TANGENT CONSTRUCTION FOR THE PASCHEN MINIMUM: LIMITS AND SCALING

Main line. In a uniform gap let α/p = f(x) with x = E/p, and let γ be constant. The lowest breakdown voltage belongs to the steepest line from the origin that touches f. At the point of contact f′(x) = f(x)/x, and α/E, the ionization per volt, is greatest.

[1] At “breakdown voltage”

Here p is the pressure at fixed gas temperature, d the gap, E the field and V = Ed the voltage. An electron makes α ionizing collisions per unit length along the field, and each ion made in the gap releases γ electrons from the cathode on average. Attachment is left out, and the field is undisturbed by space charge.

One electron leaving the cathode makes exp(αd) − 1 ions. The discharge sustains itself when these release one new electron:

γ[exp(αd) − 1] = 1, so αd = Λ with Λ = ln(1 + 1/γ).

Division by α/p = f gives the Paschen curve with x as its parameter:

pd = Λ/f(x),  V = x·pd = Λx/f(x).

[2] At “steepest line”

Write η(x) = f(x)/x = α/E. Then V = Λ/η, so the lowest V needs the highest η. Differentiation gives

η′ = (x f′ − f)/x².

This vanishes where f′ = f/x. At such a point η″ = f″/x, so f″ < 0 makes V a local minimum and f″ > 0 makes it a local maximum. The tangent condition therefore finds candidates, and the largest slope η selects among them. A greatest slope exists if f is continuous and positive and f/x tends to zero both for x → 0 and for x → ∞.

[3] At “x = E/p”: what the dimensions fix

The unit of x is V/(Pa m), that of f is 1/(Pa m), and that of η is 1/V. Suppose f contains one collision scale S, in 1/(Pa m), and one voltage scale U. Then f = S φ(s) with s = x/(SU), and

V_min = ΛU·min[s/φ(s)],  (pd)_m = Λ/[Sφ(s_m)].

S drops out of V_min, and U drops out of (pd)_m.

Temperature enters through the density N = p/(kT). If α/N depends on E/N alone, then at temperature T the function f becomes (T₀/T) f₀(xT/T₀), where f₀ belongs to T₀. Hence x_m scales as 1/T, (pd)_m as T, and V_min stays fixed.

[4] At “constant”: both ends of γ

The tangent condition does not contain γ. A change of γ multiplies V_min and (pd)_m by the same factor, so the minima for different γ lie on the line V = x_m·pd. The two limits of that factor are

γ ≪ 1: Λ = ln(1/γ) + γ − …
γ ≫ 1: Λ = 1/γ − 1/(2γ²) + …

The two terms inside ln(1 + 1/γ) are equal at γ = 1, which marks the crossover. The sensitivity is

d ln V_min/d ln γ = −1/[(1 + γ)Λ].

For an assumed γ = 0.1, Λ = 2.40 and the sensitivity is −0.379.

[5] At “lowest”: slope and width of the curve

Let n = x f′/f, the logarithmic slope of f. From the two parametric equations,

d ln V/d ln(pd) = (1 − n)/(−n) = 1 − 1/n.

Where n > 1 the voltage rises with pd, and where 0 < n < 1 it falls. The tangent point is n = 1. There dn/d ln x = x²f″/f, so with κ = −x_m² f″(x_m)/f(x_m)

V/V_min = 1 + (κ/2)[ln(pd/(pd)_m)]² + …

The same κ governs the expansion in ln x, since ln(pd) changes by −n times the change of ln x and n = 1.

[6] At “f”: a computed function for argon and hydrogen

The following model stands for an argon-hydrogen process gas. Its results are those of the model. After each collision an electron restarts from rest and moves along the field. Species k contributes y_k S_k p collisions per unit length, with S_k independent of energy. A collision after a gain of K volts ionizes species k with probability c_k(1 − V_k/K) for K > V_k, and with probability zero below the effective threshold V_k. The mean number of ionizing collisions per unit length serves as α.

Let y be the mole fraction of hydrogen and S = (1 − y)S_A + yS_H. In the reduced free path u, distributed as exp(−u), the gain is K = xu/S. Summing over both species gives

f(x) = Σ y_k S_k c_k E₂(b_k),  b_k = SV_k/x,

E₂(b) = ∫ from b to ∞ of exp(−u)(1 − b/u) du = exp(−b) − bE₁(b),

where E₁(b) is the integral of exp(−u)/u from b to ∞.

The assumed parameters at 300 K are S_A = 10 and S_H = 8 per Pa m, V_A = 16 V and V_H = 15 V, c_A = 1 and c_H = 0.5. The mixture has y = 0.4.

The reduced field z = x/(SV_A), the threshold ratio q = V_H/V_A and the share of collisions with hydrogen, θ = yS_H/S, bring f to the form

f = S G(z),  G = (1 − θ)c_A E₂(1/z) + θc_H E₂(q/z).

Thus V = ΛV_A z/G. For the stated mixture θ = 0.348 and q = 0.938.

[7] At “touches”: one component

For one component f = S c E₂(b), with b = SU/x and U its threshold. Since E₂′ = −E₁, the logarithmic slope is n = bE₁/E₂, and the tangent condition becomes

exp(−b₀) = 2b₀E₁(b₀),  b₀ = 0.6101.

This root is unique. The function exp(b)E₁(b) = ∫ from 0 to ∞ of exp(−t)/(b + t) dt falls with b, so −d ln E₁/d ln b = exp(−b)/E₁(b) rises. Hence E₁(bv)/E₁(b) falls with b for every v > 1. Its integral over v from 1 to ∞ is 1/n, so n rises with b, from zero to infinity.

At the root E₂(b₀) = exp(−b₀)/2. With M = b₀exp(−b₀)/2 = 0.166,

V_min = ΛU/(cM),  (pd)_m = 2Λexp(b₀)/(Sc),  κ = 2(1 − b₀) = 0.780.

The last result follows from x²f″ = Sc·b[exp(−b) − 2E₁(b)]. This expression also gives the inflection of f at exp(−b) = 2E₁(b), or b = 1.29. Since x is proportional to 1/b, the contact point lies at 2.11 times the inflection field.

[8] At small x: the branch of large pd

For b ≫ 1, repeated integration by parts gives

E₂(b) = [exp(−b)/b](1 − 2/b + …),  n = b + 1 + …

The slope d ln V/d ln(pd) is therefore 1 − 1/(b + 1) to this order, and it tends to one. Through the first correction, E₂ may be replaced by exp(−b)/(b + 2). With Q = Sc·pd/Λ the condition E₂ = 1/Q then has the solution

b ≈ W₀(e²Q) − 2,  V ≈ SU·pd/[W₀(e²Q) − 2],

where W₀ is the principal Lambert function. For the argon component alone at pd = 20 Pa m this form gives 1120 V, and the root of E₂ = 1/Q gives 1100 V.

In the mixture the lower threshold gains weight as x falls. The hydrogen and argon terms are equal, to leading order, at

1/z = ln[q(1 − θ)c_A/(θc_H)]/(1 − q).

This formula gives 1/z = 20.1, and the root with the full E₂ is 20.2. The corresponding product is pd = 2.63 × 10⁹ Pa m. Because n rises with b, the ratio E₂(qb)/E₂(b) rises with b for q < 1. At every smaller pd the argon term is therefore the larger one in this mixture.

[9] At large x: the wall at small pd

For b ≪ 1,

E₂(b) = 1 − b[ln(1/b) + 1 − γ_E] + …,

where γ_E is Euler’s constant. Hence f tends to the constant S[(1 − θ)c_A + θc_H], and the curve has a vertical asymptote at

(pd)_w = Λ/{S[(1 − θ)c_A + θc_H]}.

For one component the approach to the wall is

pd/(pd)_w = 1 + b[ln(1/b) + 1 − γ_E] + …,  V = (ΛU/c)(1/b){1 + b[ln(1/b) + 1 − γ_E] + …}.

In the mixture the bracketed corrections to f add with the weights (1 − θ)c_A and θc_H. The mixture has its wall at 0.316 Pa m.

The leading forms of E₂ for large and small b are exp(−b)/b and 1. They cross where b exp(b) = 1, at b = W₀(1) = 0.567. The tangent point b₀ = 0.610 lies close to this crossover, so neither leading form can replace f there: at b₀ the two forms give 0.891 and 1, whereas E₂ is 0.272.

[10] At “greatest”: small and large hydrogen fraction

At fixed z, G/z is linear in θ. A first-order change of θ changes the maximum of G/z by the change at the old maximum, since the derivative with respect to z vanishes there. For small θ, therefore,

V_min = V_min,A[1 + θ(1 − r) + …],  r = c_H E₂(qb₀)/[c_A E₂(b₀)],

and near pure hydrogen

V_min = V_min,H[1 + (1 − θ)(1 − r′) + …],  r′ = c_A E₂(b₀/q)/[c_H E₂(b₀)].

To first order θ = yS_H/S_A at the argon end and 1 − θ = (1 − y)S_A/S_H at the hydrogen end. The model gives r = 0.532 and r′ = 1.87. A trace of hydrogen in argon raises V_min, and a trace of argon in hydrogen lowers it.

Between the ends, the greatest of a family of linear functions is convex in θ. Hence

1/V_min ≤ (1 − θ)/V_min,A + θ/V_min,H,

and the mixture’s minimum lies at or above the harmonic mean weighted by collisions, V_h. The weights in this mean are equal at θ/(1 − θ) = c_A V_H/(c_H V_A), which corresponds to y = 0.701. This is the crossover between an argon-led and a hydrogen-led minimum when q is close to one.

[11] At “ionization per volt”: the threshold ratio q

For q = 1 both contributions to η peak at the same z, and V_min = V_h. For q near one the peaks are ln q apart on the ln z axis. Let ω be hydrogen’s weight in the harmonic mean,

ω = (θc_H/V_H)/[(1 − θ)c_A/V_A + θc_H/V_H].

With ℓ = ln(b₀z), the fractional loss of η is (κ/2)[(1 − ω)ℓ² + ω(ℓ − ln q)²]. It is least at ℓ = ω ln q, so

V_min = V_h[1 + (κ/2)ω(1 − ω)(ln q)² + …].

In the mixture this correction is 0.028 percent.

For q ≫ 1 hydrogen takes part in collisions but contributes little ionization at the tangent:

V_min = {ΛV_A/[Mc_A(1 − θ)]}{1 − θc_H E₂(qb₀)/[(1 − θ)c_A E₂(b₀)] + …}.

The correction decays as exp(−qb₀)/(qb₀). The limit q ≪ 1 at fixed V_H follows by exchanging the two species, with q replaced by 1/q and θ by 1 − θ.

[12] At “the point”: numbers for the mixture

Each component has its tangent at b_k = b₀. Every stationary point of the mixture’s η lies between these two fields, because outside them both logarithmic slopes lie on the same side of one. Between them both b_k stay below the inflection value of note 7, so f is concave. All stationary points there are maxima of η, hence there is one.

The plot below shows the computed f for the mixture with y = 0.4 at 300 K, together with its tangent from the origin. The line touches f at x_m = 238 V/(Pa m) and lies above it at every other field shown, so no steeper line from the origin reaches the curve.

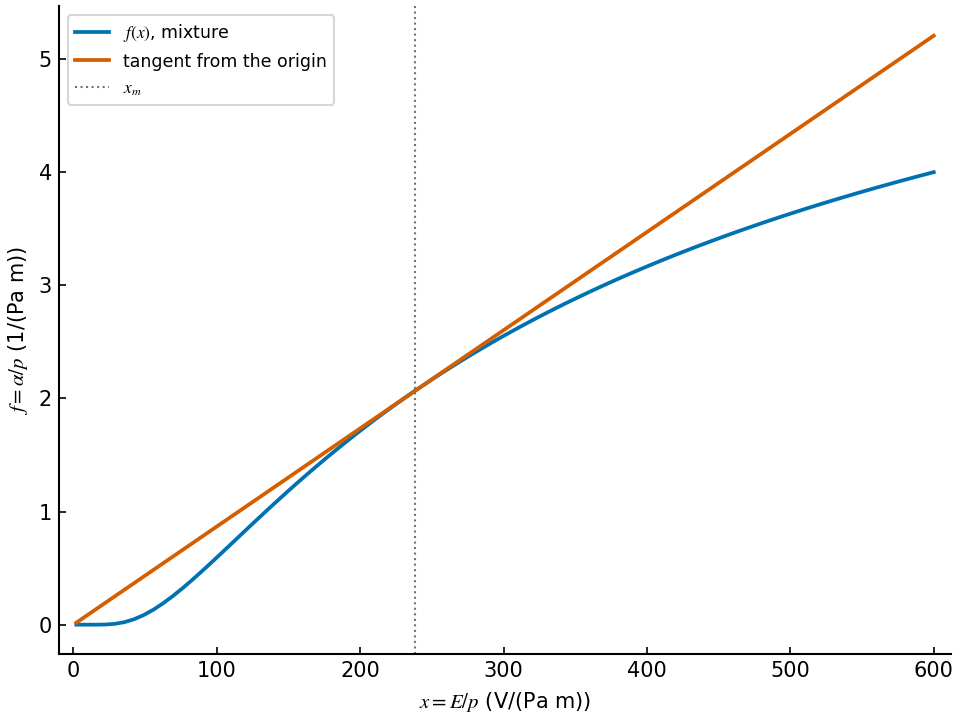

The computed f gives the following values. Fields are in V/(Pa m), f is in 1/(Pa m), pd in Pa m and V in volts.

x/x_m | x | f | pd | V
1/4 | 59.5 | 0.162 | 14.8 | 878
1/2 | 119 | 0.820 | 2.92 | 348
1 | 238 | 2.06 | 1.16 | 276
2 | 476 | 3.53 | 0.679 | 323
4 | 952 | 4.84 | 0.495 | 471

At the tangent one ionization costs E/α = 115 V of potential drop. In a gap of 20 mm the minimum falls at p = 58.1 Pa. At a gas temperature of 450 K the same voltage belongs to pd = 1.74 Pa m, by note 3.

[13] At “point of contact”: what errors in f do

Let a table of f have a constant ratio ρ between successive fields. The nearest entry lies within (ln ρ)/2 of ln x_m. Taking the largest tabulated f/x therefore overestimates V_min, to leading order, by at most the fraction κ(ln ρ)²/8. For ρ = 1.25 and the mixture’s κ = 0.779 this is 0.49 percent.

Now let the computed f deviate from f by a fraction of at most δ at every x. The computed minimum voltage lies between V_min/(1 + δ) and V_min/(1 − δ). At the computed tangent point the true η is at least η_max(1 − δ)/(1 + δ). With the quadratic expansion of η this gives

|Δ ln x_m| ≤ 2√(δ/κ)

to leading order. For δ = 0.01 the location may move by a factor of 1.25. The voltage error scales as δ and the location error as √δ: reducing δ by a factor of 100 reduces the bound on the location by a factor of 10.